# Gummel iteration near equilibrium: limits and scaling

**Task.** For a long-channel n-MOSFET, find how the asymptotic error factor $\rho$ of Gummel iteration depends on drain bias and channel charge, and evaluate it at 5 mV.

## 1. Model and dimensionless groups

Premises: electrons alone carry current, without recombination; Boltzmann statistics and constant mobility hold; the gate charge is balanced by the electron sheet charge; the lateral field term in Poisson's equation is dropped.

Position $x$ runs from 0 (source) to 1 (drain). The surface potential $\psi$, electron quasi-Fermi potential $\varphi$ and gate potential $g$ (from flat band) are in units of $V_T=k_BT/q$. With oxide capacitance $C$ and electron charge magnitude $Q$, both per area, let $s=Q/(CV_T)$. Then

$$g-\psi=s=\kappa e^{\psi-\varphi},\qquad (e^{\psi-\varphi}\varphi')'=0,\qquad \varphi(0)=0,\quad \varphi(1)=v=V/V_T ,$$

where $\kappa$ is a constant. One Gummel step solves the continuity equation for $\varphi$ at given $\psi$, then the nonlinear Poisson equation for the new $\psi$ at that $\varphi$.

With $u=e^{-\varphi}$, continuity gives

$$u=1-DF,\qquad D=1-e^{-v},\qquad F(x)=\frac{\int_0^x e^{-\psi}dx'}{\int_0^1 e^{-\psi}dx'} .$$

Channel length and mobility have cancelled. A constant shift of $\psi$ leaves $F$ unchanged, so $g$ and $\kappa$ enter through the source charge $s_0$, fixed by $s_0+\ln s_0=g+\ln\kappa$. Hence $\rho=\rho(v,s_0)$.

## 2. Zero bias

At $v=0$, $D=0$ and $\varphi=0$ for every trial $\psi$. The Gummel map is constant, its derivative vanishes, and one step gives the solution.

## 3. Derivative at finite bias

Linearising Poisson's equation gives $\delta\psi_{\rm new}=a\,\delta\varphi$ with $a=s/(1+s)$. With $y=F(x)$ as coordinate, a perturbation $f$ of $\psi$ gives

$$\delta\varphi=\frac{D}{u}\left[y\int_0^1 f\,dy'-\int_0^y f\,dy'\right].$$

This is an integral operator with bounded kernel, hence compact; $\rho$ is the largest modulus of its eigenvalues $\lambda$ after multiplication by $a$.

Put $p=uf/a$ and $M=\int_0^1 f\,dy$. For $\lambda\ne0$,

$$\lambda p'+\frac{aD}{u}p=DM,\qquad p(0)=p(1)=0 .$$

Since $D\,dy/u=d\varphi$ and $a\,d\varphi=d\psi$, the integrating factor is $e^{\psi/\lambda}$. $M=0$ would force $p=0$, so $\int_0^1e^{\psi/\lambda}dy=0$. Changing variable to $s$ gives

$$\int_{s_L}^{s_0}(1+s)e^{-\beta s}ds=0,\qquad \beta=\frac1\lambda-1,\qquad s_L+\ln s_L=s_0+\ln s_0-v .$$

## 4. Regimes and leading corrections

Let $\Delta=s_0-s_L$, $m=(s_0+s_L)/2$ and $s=m+t$. If the weight $1+s$ were constant, the roots would be $\beta=2\pi ik/\Delta$ with $k=\pm1,\pm2,\dots$; $k=\pm1$ gives the largest $|\lambda|$. For $k=1$ set $\beta=2\pi i/\Delta+\varepsilon$. To first order,

$$[1-\varepsilon(1+m)]\int_{-\Delta/2}^{\Delta/2}t\,e^{-2\pi it/\Delta}dt=0 .$$

The integral is $-i\Delta^2/(2\pi)$, so $\varepsilon=1/(1+m)$. This holds for small $\Delta$, and for large $m$ at fixed $\Delta$. For small $\Delta$, $\rho=(\Delta/2\pi)[1+O(\Delta^2)]$.

The charge relation gives $ds_L/dv=-s_L/(1+s_L)$. Expanding $\Delta$ yields:

| Regime | $\rho$ |
|---|---|
| $v\to0$, fixed $s_0$ | $\dfrac{v}{2\pi}\dfrac{s_0}{1+s_0}\left[1-\dfrac{v}{2(1+s_0)^2}+O(v^2)\right]$ |
| $s_0\to0$, fixed $v$ | $\dfrac{s_0(1-e^{-v})}{2\pi}\left[1-s_0e^{-v}+O(s_0^2)\right]$ |
| $s_0\to\infty$, fixed $v$ | $\dfrac{v}{\sqrt{v^2+4\pi^2}}\left[1-\dfrac1{s_0}+O(s_0^{-2})\right]$ |

For $v\to\infty$ at fixed $s_0$, $s_L\simeq s_0e^{s_0-v}$ tends to zero. Each simple root tends to a root $\beta_\infty$ of the integral condition with lower limit 0, with leading correction

$$\beta-\beta_\infty\simeq-\frac{s_0e^{s_0-v}}{\int_0^{s_0}s(1+s)e^{-\beta_\infty s}ds}.$$

The factor therefore levels off with bias.

## 5. Crossovers

Equating leading asymptotes gives:

- small $v$: $s_0v/2\pi=v/2\pi$ at $s_0=1$;
- small $s_0$: $s_0v/2\pi=s_0/2\pi$ at $v=1$, or $V=V_T=$ 25.9 mV at 300 K;
- $s_0\to\infty$ taken first: $v/2\pi=1$ at $v=2\pi$, or 162 mV.

## 6. Numbers at the stated bias

The model takes an assumed oxide thickness of 5 nm, an assumed relative permittivity of 3.9, and two assumed source electron densities $N$. Then $v=$ 0.193 and $s_0=qN/(CV_T)$. The last column solves the integral condition.

| $N$ (cm⁻²) | $s_0$ | Leading $\rho$ | Corrected $\rho$ | Root $\rho$ |
|---|---|---|---|---|
| 10¹² | 8.97 | 0.0277 | 0.0277 | 0.0277 |
| 10¹⁰ | 0.0897 | 0.00253 | 0.00233 | 0.00234 |

Asymptotically, a step gains on average 1.56 decimal digits in the first case and 2.63 in the second.

How does the channel charge set the error factor at small bias? The plot shows the root $\rho$ against the source density $N$ at $V=$ 5 mV and $T=$ 300 K, with the oxide thickness held at 5 nm and the relative permittivity at 3.9, together with the two small-bias asymptotes. The factor grows nearly in proportion to $N$ at low density and levels off towards $v/2\pi$ at high density; the asymptotes cross at $s_0=1$, or $N=$ 1.11 × 10¹¹ cm⁻².

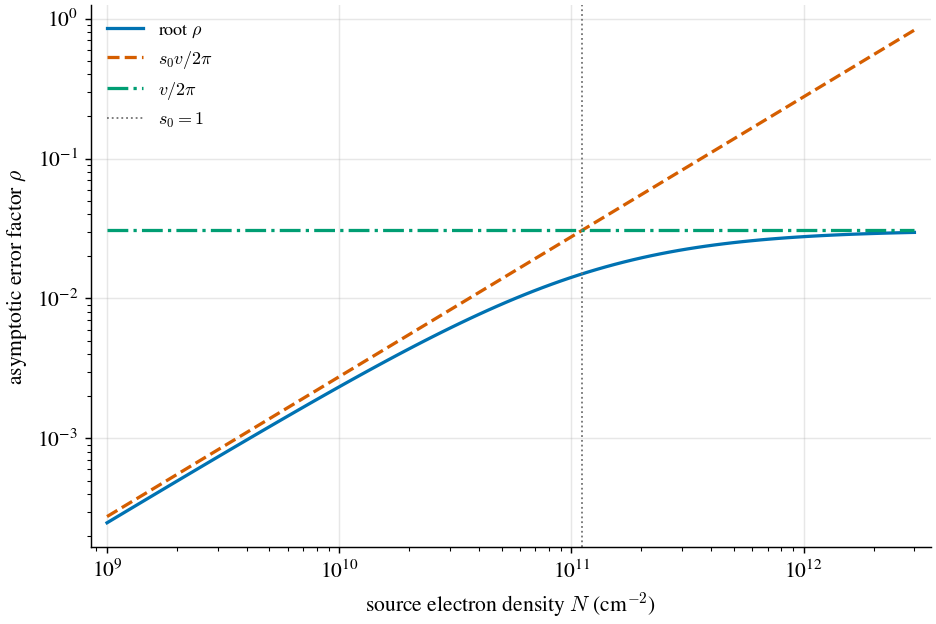

**Answer.** The linear error term vanishes at $V=0$. At small bias it returns with factor $\rho\simeq \dfrac{V}{2\pi V_T}\dfrac{s_0}{1+s_0}$, which is $O(V/V_T)$.